\section*{Outer-sphere paramagnetic relaxation and the Hwang--Freed spectral density}

A nucleus in a liquid relaxes when electron spins diffuse past it and modulate the dipolar coupling. Six problems lead from that coupling to the proton relaxation rate in a model of O$_2$ dissolved in cyclohexane.

\subsection*{Model and conventions}

We use SI units and angular frequencies. A nuclear spin $I=1/2$ and electron spins $S$ sit in a field $B$, whose direction is the polar axis (subscript $z$). The Larmor frequencies carry signs: $\omega_I=-\gamma_I B$ and $\omega_S=-\gamma_S B$. An electron spin at position $\mathbf r=r\mathbf n$ relative to the nucleus couples to it through
\begin{equation}\label{eq:H}
\frac{H}{\hbar}=\frac{b}{r^3}\bigl[\mathbf I\cdot\mathbf S-3(\mathbf I\cdot\mathbf n)(\mathbf S\cdot\mathbf n)\bigr],
\qquad b=\frac{\mu_0}{4\pi}\gamma_I\gamma_S\hbar .
\end{equation}
By $1/T_1$ we mean the part of the nuclear longitudinal rate caused by this coupling. The results hold under four premises.

\begin{enumerate}
\item Each spin lies at the centre of a spherical molecule, and the distance of closest approach is $d$. The electron spins are mutually independent, with uniform number density $N$ for $r>d$.
\item The vector $\mathbf r$ diffuses without forces and is reflected at $r=d$. Its diffusion coefficient $D_{12}$ is the sum of those of the two molecules, and $\tau=d^2/D_{12}$.
\item The electron spins stay in equilibrium at a temperature with $k_BT\gg\hbar|\omega_S|$. They relax independently of the translation, with a single time $T_e$, so that for $t\ge0$
\begin{equation}\label{eq:spin}
\begin{aligned}
\langle S_z(t)S_z(0)\rangle&=\tfrac13S(S+1)\,e^{-t/T_e},\\
\langle S_\mp(t)S_\pm(0)\rangle&=\tfrac23S(S+1)\,e^{\mp i\omega_St-t/T_e}.
\end{aligned}
\end{equation}
\item The coupling is weak, $|b|\min(\tau,T_e)/d^3\ll1$, and $T_1\gg\min(\tau,T_e)$, so that the golden rule applies.
\end{enumerate}

\subsection*{Problem 1: separate spin from motion}

Let $P(\mathbf r,t|\mathbf r_0)$ be the diffusion propagator and $Y_{2m}$ the normalised spherical harmonics. Define
\begin{equation}\label{eq:G}
G(t)=N\int d^3r\int d^3r_0\,\frac{Y_{2m}^*(\mathbf n)}{r^3}\,P(\mathbf r,t|\mathbf r_0)\,\frac{Y_{2m}(\mathbf n_0)}{r_0^3},
\end{equation}
with both integrals taken outside the sphere of radius $d$. Express $1/T_1$ through the Laplace transform $\tilde G(s)=\int_0^\infty G(t)e^{-st}\,dt$.

\paragraph{Solution.}
The part of Eq.~\eqref{eq:H} that flips the nucleus is $I_+V+I_-V^\dagger$, where $V=b\,r^{-3}(c_0S_-+c_1S_z+c_2S_+)$ and
\begin{equation}
c_0=\tfrac14(3\cos^2\theta-1),\quad
c_1=-\tfrac32\sin\theta\cos\theta\,e^{-i\phi},\quad
c_2=-\tfrac34\sin^2\theta\,e^{-2i\phi}.
\end{equation}
Each $c_k$ is a multiple of $Y_{2,-k}$. The integrals $A_k=\int|c_k|^2d\Omega$ are $A_0=\pi/5$ and $A_1=A_2=6\pi/5$.

At high temperature the upward and downward flip rates are equal, and $1/T_1$ is their sum. The golden rule gives
\begin{equation}
\frac1{T_1}=4\,\mathrm{Re}\int_0^\infty\langle V^\dagger(t)V(0)\rangle\,e^{-i\omega_It}\,dt ,
\end{equation}
where $V$ is now summed over the electron spins. Cross terms between different spins vanish because the spins are independent and have zero mean. By isotropy, cross terms between different $m$ vanish and $G$ does not depend on $m$.

By premise 3, each remaining term is the product of $A_kG(t)$ and a spin correlation function from Eq.~\eqref{eq:spin}. The three weights are $\tfrac43b^2S(S+1)$ times $2A_0$, $A_1$ and $2A_2$. With $g(\omega)=\mathrm{Re}\,\tilde G(i\omega+1/T_e)$,
\begin{equation}\label{eq:rate}
\frac1{T_1}=\frac{8\pi}{15}b^2S(S+1)\bigl[g(\omega_I-\omega_S)+3g(\omega_I)+6g(\omega_I+\omega_S)\bigr].
\end{equation}
Electron relaxation thus enters as a shift of the Laplace variable by $1/T_e$.

\subsection*{Problem 2: reduce the motion to a radial equation}

Find $G(0)$, and turn the calculation of $\tilde G(s)$ into a boundary-value problem in $x=r/d$.

\paragraph{Solution.}
At $t=0$ the propagator is a delta function, so
\begin{equation}\label{eq:G0}
G(0)=N\int_d^\infty r^{-4}\,dr=\frac{N}{3d^3}.
\end{equation}
Call the inner integral of Eq.~\eqref{eq:G} $\psi(\mathbf r,t)$. It obeys $\partial_t\psi=D_{12}\nabla^2\psi$, has zero radial derivative at the wall and starts from $Y_{2m}/r^3$. Its transform therefore satisfies $(s-D_{12}\nabla^2)\tilde\psi=Y_{2m}/r^3$.

Put $\tilde\psi=(\tau/d^3)\,v(x)\,Y_{2m}$ and $z^2=s\tau$, choosing the root with $\mathrm{Re}\,z>0$. The angular part of the Laplacian contributes $-6/r^2$, which leaves
\begin{equation}\label{eq:ode}
(z^2-L)v=\frac1{x^3},\qquad Lv=v''+\frac2xv'-\frac6{x^2}v,
\end{equation}
with $v'(1)=0$ and $v\to0$ at infinity. The outer integral of Eq.~\eqref{eq:G} becomes
\begin{equation}\label{eq:K}
\tilde G(s)=\frac{N}{dD_{12}}\,K,\qquad K=\int_1^\infty\frac{v(x)}{x}\,dx .
\end{equation}

\subsection*{Problem 3: obtain the spectral density and the rate}

Solve Eq.~\eqref{eq:ode}, evaluate $K$ and insert the result into Eq.~\eqref{eq:rate}.

\paragraph{Solution.}
Since $Lx^{-3}=0$, a particular solution is $1/(z^2x^3)$. The decaying solution of the homogeneous equation is the modified spherical Bessel function of order two, which we scale as
\begin{equation}
h(x)=e^{-zx}\,\frac{3+3zx+z^2x^2}{x^3}.
\end{equation}
Its slope at the wall is $h'(1)=-e^{-z}Q(z)$, with $Q(z)=9+9z+4z^2+z^3$. The condition $v'(1)=0$ fixes its amplitude:
\begin{equation}
v(x)=\frac1{z^2}\left[\frac1{x^3}-\frac{3e^{z}}{Q(z)}\,h(x)\right].
\end{equation}
Because $h/x$ is the derivative of $-e^{-zx}(1+zx)/x^3$, the integral is elementary:
\begin{equation}\label{eq:Kz}
K=\frac1{3z^2}\left[1-\frac{9(1+z)}{Q(z)}\right]=\frac{4+z}{3Q(z)} .
\end{equation}
At $z=0$ this equals $4/27$. Dividing by that value gives $g(\omega)=4NJ(\omega)/(27dD_{12})$, with the dimensionless Hwang--Freed spectral density
\begin{equation}\label{eq:J}
J(\omega)=\mathrm{Re}\,\frac{1+z/4}{1+z+4z^2/9+z^3/9},\qquad
z^2=\frac{i\omega d^2}{D_{12}}+\frac{d^2}{D_{12}T_e}.
\end{equation}
Equation~\eqref{eq:rate} now reads
\begin{equation}\label{eq:full}
\frac1{T_1}=R_0\bigl[J(\omega_I-\omega_S)+3J(\omega_I)+6J(\omega_I+\omega_S)\bigr],
\end{equation}
where
\begin{equation}\label{eq:R0}
R_0=\frac{32\pi}{405}\left(\frac{\mu_0}{4\pi}\right)^2\gamma_I^2\gamma_S^2\hbar^2S(S+1)\,\frac{N}{dD_{12}} .
\end{equation}
Reversing the sign of $\omega$ conjugates $z$, so $J$ is even. For $|\omega_I|\ll|\omega_S|$ the first and last terms merge:
\begin{equation}\label{eq:final}
\frac1{T_1}=R_0\bigl[3J(\omega_I)+7J(\omega_S)\bigr].
\end{equation}

\subsection*{Problem 4: find what the wall contributes}

In Abragam's free-diffusion model the molecules pass through each other, and the coupling is set to zero for $r<d$. Compare its zero-frequency weight $g(0)$ with ours for $T_e\to\infty$.

\paragraph{Solution.}
Set $z=0$. Since $Lx^{-1}=-6x^{-3}$, the decaying solution for $x>1$ has the same form in both models:
\begin{equation}
v=\frac1{6x}+\frac{\beta}{x^3},\qquad K=\frac16+\frac\beta3 .
\end{equation}
With the wall, $v'(1)=0$ gives $\beta=-1/18$ and $K=4/27$, in agreement with Problem 3.

Without the wall, the solution continues into $x<1$, where there is no source and the regular solution is $Cx^2$. Continuity of $v$ and $v'$ requires $1/6+\beta=C$ and $-1/6-3\beta=2C$. Hence $\beta=-1/10$, $C=1/15$ and $K=2/15$, so that
\begin{equation}
\frac{g_{\mathrm{wall}}(0)}{g_{\mathrm{free}}(0)}=\frac{4/27}{2/15}=\frac{10}{9}.
\end{equation}
Both models have the same $G(0)$. The wall therefore lengthens the correlation time $\tilde G(0)/G(0)$, from $2\tau/5$ to $4\tau/9$.

\subsection*{Problem 5: take the limits of slow and fast electron relaxation}

Find the low-frequency form of $J$ for $T_e\to\infty$, and the rate for $T_e\ll\tau$.

\paragraph{Solution.}
For small $z$ the fraction in Eq.~\eqref{eq:J} is $1-3z/4+O(z^2)$. With $T_e\to\infty$ we have $\mathrm{Re}\,z=\sqrt{|\omega|\tau/2}$, and to leading order
\begin{equation}
J(\omega)\simeq1-\tfrac38\sqrt{2|\omega|\tau}.
\end{equation}
A finite $T_e$ removes this square-root cusp. Near $\omega=0$, $z$ is then an analytic function of $\omega$ with the value $z_0=\sqrt{\tau/T_e}$ at the origin, and $Q(z_0)>0$. Being analytic and even, $J$ departs from $J(0)$ by a term of order $\omega^2$.

For $T_e\ll\tau$, $|z|$ is large at every frequency, because $|z|^2\ge\tau/T_e$. The bracket in Eq.~\eqref{eq:Kz} tends to one, so $\tilde G(s)\to G(0)/s$ with $G(0)$ from Eq.~\eqref{eq:G0}. The rate becomes a sum of Lorentzians,
\begin{equation}\label{eq:lor}
\frac1{T_1}\simeq\frac{8\pi}{45}\,b^2S(S+1)\frac{N}{d^3}
\left[\frac{3T_e}{1+\omega_I^2T_e^2}+\frac{7T_e}{1+\omega_S^2T_e^2}\right].
\end{equation}
The diffusion coefficient has dropped out: the electron spin loses its memory before the molecules move a distance $d$. At zero field the bracket in Eq.~\eqref{eq:Kz} lies between zero and one, so Eq.~\eqref{eq:lor} overestimates the zero-field rate by the reciprocal of that bracket.

\subsection*{Problem 6: dissolved O$_2$ in cyclohexane}

Model the solution with the following assumed parameters. The solute has $S=1$, the free-electron value of $\gamma_S$ and a short relaxation time $T_e=5$~ps that is independent of field. The solvent protons have $\gamma_I/2\pi=42.6$~MHz/T and are placed at the molecular centre. The pair has $d=0.4$~nm and $D_{12}=6$~nm$^2$/ns. All results below belong to this model.

For a solute concentration of $2$~mol/m$^3$ at $300$~K, find the zero-field rate and the field dependence up to $10$~T. Is $T_e$ short enough for Eq.~\eqref{eq:lor}?

\paragraph{Solution.}
The diffusion time is $\tau=26.7$~ps, so $\tau/T_e=5.33$ and $z_0=2.31$. With $N$ equal to the concentration times the Avogadro constant, Eq.~\eqref{eq:R0} gives $R_0=0.0615$~s$^{-1}$. Equation~\eqref{eq:J} gives $J(0)=0.224$, and at zero field
\begin{equation}
\frac1{T_1}=10R_0J(0)=0.138\ \mathrm{s}^{-1},\qquad T_1=7.26\ \mathrm{s}.
\end{equation}
For $T_e\to\infty$ the rate would be $10R_0=0.615$~s$^{-1}$, so electron relaxation removes more than half of it.

The inequalities in premises 3 and 4 are met: $\hbar|\omega_S|/k_BT=0.045$ at the highest field, $|b|T_e/d^3=3.9 \times 10^{-5}$, and $T_1\gg T_e$. Equations~\eqref{eq:J} and \eqref{eq:final} give the field dependence.

\begin{center}
\begin{tabular}{cccc}
\hline
$B$ (T) & $J(\omega_I)$ & $J(\omega_S)$ & $1/T_1$ (s$^{-1}$)\\
\hline
$0.1$ & $0.224$ & $0.223$ & $0.137$\\
$1$ & $0.224$ & $0.173$ & $0.116$\\
$3$ & $0.224$ & $0.0705$ & $0.0717$\\
$10$ & $0.224$ & $0.0109$ & $0.0460$\\
\hline
\end{tabular}
\end{center}

These rates agree with those of the three-term form, Eq.~\eqref{eq:full}, to within two parts in a thousand. Over this range $J(\omega_I)$ changes by less than a thousandth of its value, so the dispersion comes from the term $7J(\omega_S)$. As that term dies away, the rate falls towards $3/10$ of its zero-field value. At $10$~T the ratio is $0.334$.

Equation~\eqref{eq:lor} gives a zero-field rate of $0.260$~s$^{-1}$, too large by a factor of $1.89$. It also puts the half-height of the electron term at $1/(|\gamma_S|T_e)=1.14$~T, whereas solving $J(\omega_S)=J(0)/2$ with Eq.~\eqref{eq:J} gives $1.95$~T. Although $T_e$ is shorter than $\tau$, it is not short enough for the Lorentzian limit. In this model diffusion and electron relaxation together set both the size of the rate and the field at which it falls.

The rate $1/T_1$ is plotted against the field from Eq.~\eqref{eq:final} and from its Lorentzian limit, Eq.~\eqref{eq:lor}, for $T_e=5$~ps, $\tau=26.7$~ps and a concentration of $2$~mol/m$^3$. The Lorentzian curve lies too high throughout, and its electron term reaches half-height too early, at $1.14$~T instead of $1.95$~T (vertical lines). At high field the rate from Eq.~\eqref{eq:final} approaches $3R_0J(0)$, which is $3/10$ of its zero-field value (horizontal line).

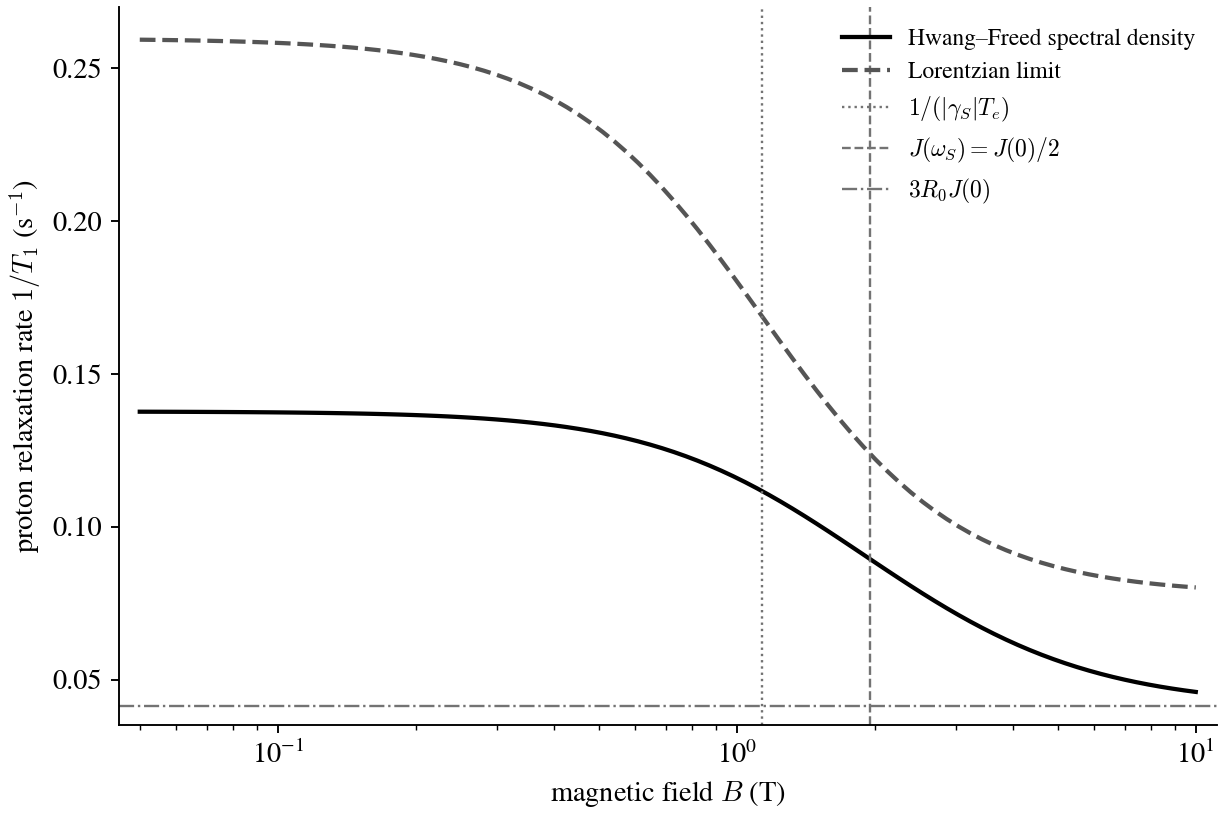

